Edelstein spin density of a Rashba electron gas: comments in the margin

The statement. A two-dimensional electron gas with Rashba coupling α, weak short-range disorder and both Rashba bands occupied responds to an in-plane electric field E with an in-plane spin density perpendicular to E, of magnitude

s = mαeEτ/(2πħ³).

Here s is the spin per area in units of ħ, so each electron contributes ⟨σ⟩/2, with σ the vector of Pauli matrices. The comments below take the statement phrase by phrase.

Conventions. The electron charge is −e with e > 0. The gas lies in the xy plane, and the Hamiltonian is

H = ħ²k²/(2m) + α(σ_x k_y − σ_y k_x), α > 0.

The wave vector is k(cos θ, sin θ), the field points along +x, and energies are counted from the band crossing at k = 0. The temperature is zero and the response is taken to first order in E. "Weak disorder" means that ħ/τ is small compared with the Fermi energy E_F and with the band splitting at the Fermi level. The distribution is then diagonal in the bands to leading order in τ.

COMMENT 1, on "both Rashba bands occupied"

Problem 1. Find the bands, their spin directions, and for E_F > 0 the Fermi radii, the Fermi velocities and the densities of states.

Solution. The Rashba term equals αk σ·t with the unit vector t = (sin θ, −cos θ). Since σ·t has the eigenvalues λ = ±1, the bands are

ε_λ = ħ²k²/(2m) + λαk,

and a state in band λ has ⟨σ⟩ = λt. The spin lies in the plane at right angles to k, and the two bands have opposite spins at the same k.

Put k_R = mα/ħ². Setting ε_λ = E_F gives k² + 2λk_R k = 2mE_F/ħ², whose positive root is

k_λ = k₀ − λk_R, k₀ = √(2mE_F/ħ² + k_R²).

For E_F > 0 we have k₀ > k_R, so each band has one Fermi circle. The upper band (λ = +1) has the smaller one.

The radial velocity at the Fermi level is

(1/ħ) dε_λ/dk = ħk_λ/m + λα/ħ = ħ(k_λ + λk_R)/m = ħk₀/m = v.

Both circles share this velocity. The density of states per area in band λ is therefore

N_λ = k_λ/(2πħv) = N₀ k_λ/k₀, N₀ = m/(2πħ²).

Two combinations are needed later: N₊ + N₋ = 2N₀ and N₊ − N₋ = −2N₀k_R/k₀. The sum does not depend on α, while the difference is proportional to k_R/k₀.

COMMENT 2, on "short-range disorder"

Problem 2. Impurities of density n_i sit at random, uncorrelated positions r_j, each with the spin-independent potential V₀δ(r − r_j). Find the lifetime of a state at the Fermi level in the lowest Born order.

Solution. The potential leaves the spinor unchanged, so the scattering probability carries the overlap of the initial and final spinors. Normalised spinors are

u_λ(θ) = (1, −iλe^{iθ})/√2.

The overlap of u_λ(θ) with u_λ′(θ′) is [1 + λλ′e^{i(θ′−θ)}]/2, and its squared modulus is

[1 + λλ′ cos(θ − θ′)]/2.

Backscattering within a band has probability zero, whereas backscattering into the other band has the full weight.

Fermi's golden rule sums this factor over final states of equal energy. The cosine averages to zero over θ′, which leaves

1/τ = (2π/ħ) n_i V₀² (N₊ + N₋)/2 = (2π/ħ) n_i V₀² N₀.

The result does not contain λ. One lifetime τ serves both bands, and this is the τ of the statement.

COMMENT 3, on the step from lifetime to distribution

Problem 3. Solve the steady-state Boltzmann equation, including the electrons that scatter into a state.

Solution. The force on an electron is −eE along x. With f₀ the equilibrium distribution, ∂f₀/∂k_x = −ħv cos θ δ(ε − E_F), so the driving term is

(−eE/ħ) ∂f₀/∂k_x = eEv cos θ δ(ε − E_F).

Try a deviation with one unknown length ℓ_λ for each band:

δf_λ = −eE ℓ_λ cos θ δ(ε_λ − E_F).

Scattering out of the state contributes −δf_λ/τ. Scattering in requires the angular average of cos θ′ [1 + λλ′ cos(θ − θ′)]/2, which is λλ′ cos θ/4. With (2π/ħ)n_iV₀² = 1/(N₀τ), the balance of driving and collisions becomes

vτ = ℓ_λ − λX/(4N₀), X = N₊ℓ₊ − N₋ℓ₋.

Multiply by λN_λ and sum over the bands:

vτ(N₊ − N₋) = X − X(N₊ + N₋)/(4N₀) = X/2.

Hence X = 2vτ(N₊ − N₋) = −4vτN₀k_R/k₀. Inserting this into the balance gives

ℓ_λ = vτ(1 − λk_R/k₀) = vτk_λ/k₀ = ħk_λτ/m.

The lengths differ although the lifetime and the velocity are common to both bands. The larger circle has the longer ℓ. The term λα/ħ, which belongs to the band velocity, has dropped out of ℓ_λ.

COMMENT 4, on "in-plane spin density perpendicular to E"

Problem 4. Sum the spins of the disturbed distribution and fix the sign.

Solution. The equilibrium distribution carries no net spin, because t averages to zero around each circle. The field-induced density is

s = Σ_λ ∫ d²k/(2π)² (λt/2) δf_λ.

The x component contains sin θ cos θ and vanishes on integration. The z component vanishes because t lies in the plane. In the y component, t_y = −cos θ meets the −cos θ of δf_λ, and cos²θ averages to 1/2:

s_y = (eE/4)(N₊ℓ₊ − N₋ℓ₋) = eEX/4.

Written band by band, this is

s_y = eEτ(k₊² − k₋²)/(8πħk₀).

The upper band pushes the spin density towards +y and the lower band towards −y. Since k₊² − k₋² = −4k₀k_R, the remainder is

s_y = −eEτk_R/(2πħ) = −mαeEτ/(2πħ³).

The Hamiltonian is unchanged when k and σ rotate together about z, so for any in-plane field

s = −[mαeτ/(2πħ³)] ẑ × E.

Reversing E or the sign of α reverses the spin density. The Fermi energy has cancelled under the premise E_F > 0. The density of the Pauli vector σ is 2s, so a formula written for ⟨σ⟩ has π where the one for s has 2π.

COMMENT 5, on a missing factor of two

Problem 5. Replace the collision term by −δf_λ/τ alone. By what factor does the spin density change, and what has been lost?

Solution. Without the return term, ℓ_λ = vτ in both bands, and X takes the value

X₀ = vτ(N₊ − N₋).

Comparison with Problem 3 gives X = 2X₀. The shortened calculation therefore yields mαeEτ/(4πħ³), half of the stated result.

What has been lost is the memory of spin in a collision. Take an electron with ⟨σ⟩ = λt before scattering. Its final states are weighted by (N_λ′/N₀)[1 + λλ′ cos(θ − θ′)]/2, and these weights add up to 1 after the average over θ′ and the sum over λ′. The mean of λ′t′ with the same weights is

Σ_λ′ (N_λ′/N₀) λt/4 = λt/2.

Half of the spin survives one collision, a quarter survives two, and so on. The contributions add up to

X = X₀(1 + 1/2 + 1/4 + …) = 2X₀.

This is the factor by which the return term raises the spin density.

COMMENT 6, on which time τ is meant

Problem 6. Show that the lifetime τ also governs the electrical conductivity, and express s through the sheet current density j.

Solution. The current is the sum of −ev cos θ δf_λ over all states:

j = (e²Ev/2)(N₊ℓ₊ + N₋ℓ₋) = e²Eτ(k₊² + k₋²)/(4πm).

The electron density is the area of the two Fermi circles divided by (2π)²:

n = (k₊² + k₋²)/(4π) = (k₀² + k_R²)/(2π).

Therefore j = ne²τE/m, the Drude form with the lifetime of Problem 2. Eliminating Eτ from the spin density gives

s = m²αj/(2πħ³en).

For this disorder model, the sheet current, the electron density, m and α fix the spin density without separate knowledge of τ.

COMMENT 7, on putting in numbers

Problem 7. Model an Au(111) surface state as a free-electron band with Rashba coupling. The assumed parameters are m = 0.25 m_e, α = 0.03 eV nm, E_F = 0.4 eV above the band crossing, and τ = 100 fs. A field of 10⁴ V/m acts along +x. Check the premises and find the spin density.

Solution. The Rashba wave number is k_R = 0.0984 nm⁻¹, and k₀ = 1.623 nm⁻¹. The two circles have these properties:

Upper band: k₊ = 1.525 nm⁻¹, ℓ₊ = 70.6 nm
Lower band: k₋ = 1.722 nm⁻¹, ℓ₋ = 79.7 nm

First the premises. E_F is positive, so both bands are occupied. The level width ħ/τ is 6.58 meV. The splitting 2αk between the bands, taken at the smaller circle, is 91.5 meV. The width is less than a tenth of this splitting and less than a tenth of E_F. The wave-number scale of the field, eEτ/ħ, is 0.00152 nm⁻¹, less than a tenth of k_R, which supports the first-order treatment.

Next the two contributions from Problem 4. The upper band supplies 8.66 × 10⁹ cm⁻² along +y, and the lower band supplies 1.10 × 10¹⁰ cm⁻² along −y. Their difference is the net spin density

s = mαeEτ/(2πħ³) = 2.38 × 10⁹ cm⁻², directed along −y.

E_F is varied in the plot of the two band contributions to s_y and their sum, with m = 0.25 m_e, α = 0.03 eV nm, τ = 100 fs and E = 10⁴ V/m held fixed. Both contributions grow in magnitude with E_F, but the net spin density stays constant.

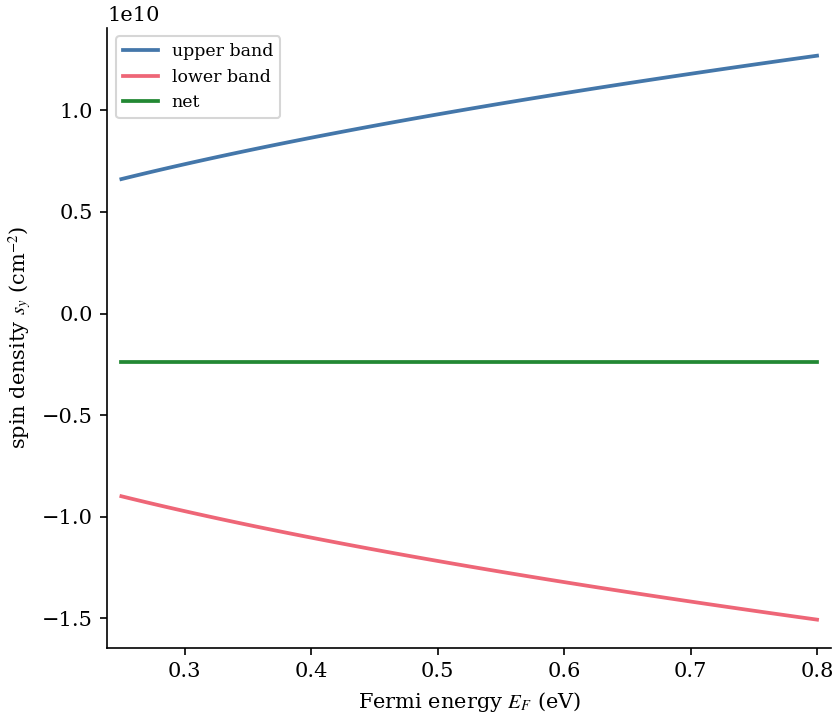

The electron density is n = 4.21 × 10¹³ cm⁻². Relative to full polarisation, which would be n/2, the induced polarisation is 2s/n = 1.13 × 10⁻⁴. The accompanying sheet current density is j = 47.4 A/m, and inserting it into the formula of Problem 6 returns the same s.

Leaving out the return term would have given 1.19 × 10⁹ cm⁻². These values belong to the model with its assumed parameters. At fixed m, the spin density scales as the product αEτ, so a change in any of these three factors carries over in proportion as long as the premises hold.